\section{Optimum gap of a viscous drag stage: limits and scaling}

\subsection{Model and dimensional analysis}

A Holweck groove is unrolled into a plane channel of gap $h$ and width $w\gg h$. The wall at $y=0$ is at rest, and the wall at $y=h$ moves along the groove with velocity component $U>0$. The pressure rises in the direction of motion with gradient $G=dp/dx>0$. The flow is taken as steady, isothermal, locally incompressible and fully developed, with constant viscosity $\mu$. Side walls and leakage over the ridges are left out. Volume flow $Q$ counts positive in the direction of $U$.

In this parallel flow the fluid has no acceleration, so density does not enter. The five quantities $Q/w$, $h$, $U$, $G$ and $\mu$ contain three independent dimensions and therefore form two groups:
\begin{equation}
\frac{Q}{wUh}=\phi(\Gamma),\qquad \Gamma=\frac{Gh^2}{\mu U}.
\end{equation}
If $Q$ has a maximum over $h$ at fixed $G$, $\mu$ and $U$, it must lie at $h_0=C\sqrt{\mu U/G}$, with a pure number $C$. The maximum flow then scales as $wU^{3/2}\mu^{1/2}G^{-1/2}$. The momentum equation supplies the numbers.

\subsection{Flow, stall and optimum without slip}

The equation $\mu u''=G$ with $u(0)=0$ and $u(h)=U$ gives
\begin{equation}
u=\frac{Uy}{h}-\frac{G}{2\mu}\,y(h-y),\qquad
Q=w\left(\frac{Uh}{2}-\frac{Gh^3}{12\mu}\right).
\end{equation}
Hence $\phi=\frac12-\Gamma/12$. The stage stalls, $Q=0$, at $\Gamma=6$, which means
\begin{equation}
G_{\rm s}=\frac{6\mu U}{h^2}.
\end{equation}
At imposed $G$, the derivative $\partial Q/\partial h=w\left[U/2-Gh^2/(4\mu)\right]$ changes from positive to negative at
\begin{equation}
h_0=\sqrt{\frac{2\mu U}{G}},\qquad Q_0=\frac{wUh_0}{3}.
\end{equation}
This is the maximum over all gaps. It has $\Gamma=2$, so a groove with the optimum gap works at one third of its own stall gradient.

\subsection{Regimes at a given gap}

Let $r=\Gamma/6=G/G_{\rm s}$. The flow can be written in two equivalent ways:
\begin{equation}
Q=\frac{wUh}{2}\,(1-r)=-\frac{wGh^3}{12\mu}\left(1-\frac1r\right).
\end{equation}
For $r\ll1$ the moving wall sets the flow, and backflow gives the relative correction $-r$. For $r\gg1$ the pressure gradient sets it, and wall drag gives the relative correction $-1/r$. The two contributions have equal size at $r=1$, which is the stall point. Solving $r=1$ for each parameter, with the others fixed, gives the crossovers:

\begin{center}
\begin{tabular}{llll}
Parameter & Drag regime & Crossover & Backflow regime\\ \hline
$h$ & small & $\sqrt{6\mu U/G}=\sqrt3\,h_0$ & large\\
$G$ & small & $6\mu U/h^2$ & large\\
$U$ & large & $Gh^2/(6\mu)$ & small\\
$\mu$ & large & $Gh^2/(6U)$ & small
\end{tabular}
\end{center}

The width $w$ is a common factor and has no crossover. At fixed $h$, the flow rises monotonically with $U$ and $\mu$ and falls with $G$. The gap alone has an interior optimum, because it enters drag as $h$ and backflow as $h^3$.

Near this optimum, put $h=h_0(1+\delta)$. Then
\begin{equation}
\frac{Q}{Q_0}=1-\frac32\,\delta^2-\frac12\,\delta^3 .
\end{equation}
The loss is quadratic in a small gap error, and the cubic term makes a gap that is too wide costlier than one too narrow by the same amount.

\subsection{Slip and the pressure scale}

Pressure itself enters through slip at the walls. Let the slip length be $\ell$ at both walls, so that $u(0)=\ell u'(0)$ and $u(h)=U-\ell u'(h)$. Integrating $\mu u''=G$ under these conditions yields
\begin{equation}
Q=w\left(\frac{Uh}{2}-\frac{Gh^3}{12\mu}-\frac{\ell Gh^2}{2\mu}\right).
\end{equation}
By symmetry, slip leaves the drag term unchanged, while it increases the backflow. Setting $\partial Q/\partial h=0$ gives $h^2+4\ell h-h_0^2=0$, whose positive root is
\begin{equation}
h_*=\sqrt{h_0^2+4\ell^2}-2\ell .
\end{equation}
With $\varepsilon=\ell/h_0$, the limits of the optimum gap and its flow $Q_*$ are
\begin{equation}
\begin{aligned}
\varepsilon\ll1:&\quad \frac{h_*}{h_0}=1-2\varepsilon+2\varepsilon^2+\dots,
&\frac{Q_*}{wUh_0}&=\frac13-\varepsilon+2\varepsilon^2+\dots,\\
\varepsilon\gg1:&\quad \frac{h_*}{h_0}=\frac1{4\varepsilon}-\frac1{64\varepsilon^3}+\dots,
&\frac{Q_*}{wUh_0}&=\frac1{16\varepsilon}-\frac1{384\varepsilon^3}+\dots
\end{aligned}
\end{equation}
The leading forms of the gap meet at $\varepsilon=\frac14$.

To connect $\ell$ with pressure, the model sets the slip length equal to the viscosity-based mean free path, with unit slip coefficient:
\begin{equation}
\ell=\frac{\mu c}{p},\qquad c=\sqrt{\frac{\pi k_{\rm B}T}{2m}},
\end{equation}
where $m$ is the molecular mass and $\mu$ is independent of $p$. The crossover $\varepsilon=\frac14$ becomes
\begin{equation}
\frac{\mu Gc^2}{Up^2}=\frac18,\qquad\text{or}\qquad p_\times=\frac{4\mu c}{h_0}.
\end{equation}
High $p$ and $U$, or low $G$, $\mu$ and $c$, lead to the weak-slip side. In terms of pressure,
\begin{equation}
\frac{h_*}{h_0}\simeq
\begin{cases}
1-p_\times/(2p), & p\gg p_\times,\\[2pt]
(p/p_\times)\left[1-(p/p_\times)^2\right], & p\ll p_\times.
\end{cases}
\end{equation}
On the strong-slip side the leading gap is $h_*=Up/(2Gc)$. Viscosity has cancelled, and the square-root law in $U/G$ has become linear. There $\ell/h_*=4\varepsilon^2\gg1$, which contradicts the continuum premise $\ell\ll h$. This branch is thus a limit of the slip equations, not a prediction for a rarefied gas.

\subsection{Numbers for a groove at the exhaust end}

Take a model gas with the molecular mass of nitrogen, 28 amu, at 300 K and 1000 Pa, which is 10 mbar. The assumed model parameters are a viscosity of 1.8 × 10⁻⁵ Pa s, a wall speed along the groove of 150 m/s, a gradient of 10 Pa/mm and a groove width of 10 mm.

Without slip, the optimum gap is 0.735 mm and its volume flow is 367 cm$^3$/s. At the local pressure this corresponds to a throughput $pQ_0$ of 0.367 Pa m$^3$/s. The groove of this gap would stall at 30 Pa/mm. At the imposed gradient, a gap of 1.27 mm would already give zero flow. A gap error of 10 \% costs 1.55 \% of the flow if the gap is too wide and 1.45 \% if it is too narrow.

The slip length is 6.73 $\mu$m, so $\varepsilon=$ 0.00916. Slip moves the optimum gap to 0.722 mm and lowers the greatest flow to 358 cm$^3$/s, a reduction of 2.70 \%. The first-order estimate $3\varepsilon$ gives 2.75 \%. The crossover pressure at the same $G$, $U$, $\mu$ and $T$ is 36.7 Pa, below the pressure in the groove, which places this model stage on the weak-slip side. Over a distance equal to the gap, the pressure changes by the fraction $Gh_0/p=$ 0.00735, which is below one hundredth and supports the local treatment of density.

As the gap widens, the flow rises to a single maximum and then falls through zero; slip lowers this maximum and moves it to a narrower gap. The curves give $Q$ against $h$ without slip and with slip at 1000 Pa and 200 Pa, and the vertical line marks the no-slip optimum $h_0$. Held fixed are the model gas at 300 K, $\mu=$ 1.8 × 10⁻⁵ Pa s, $U=$ 150 m/s, $G=$ 10 Pa/mm and $w=$ 10 mm.

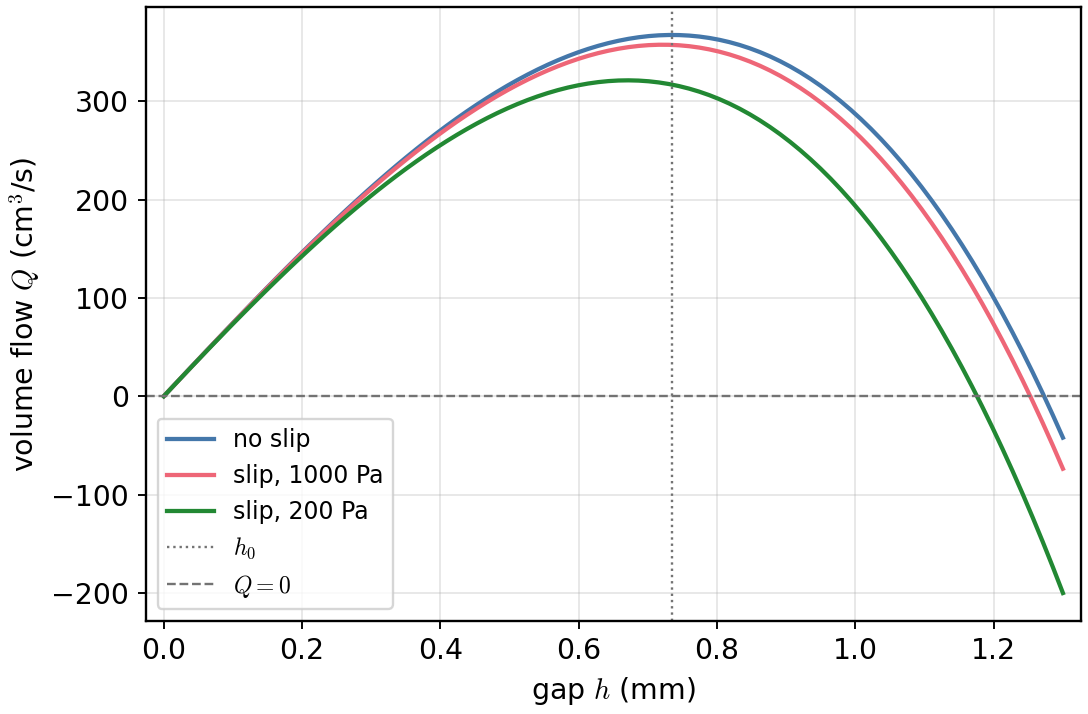

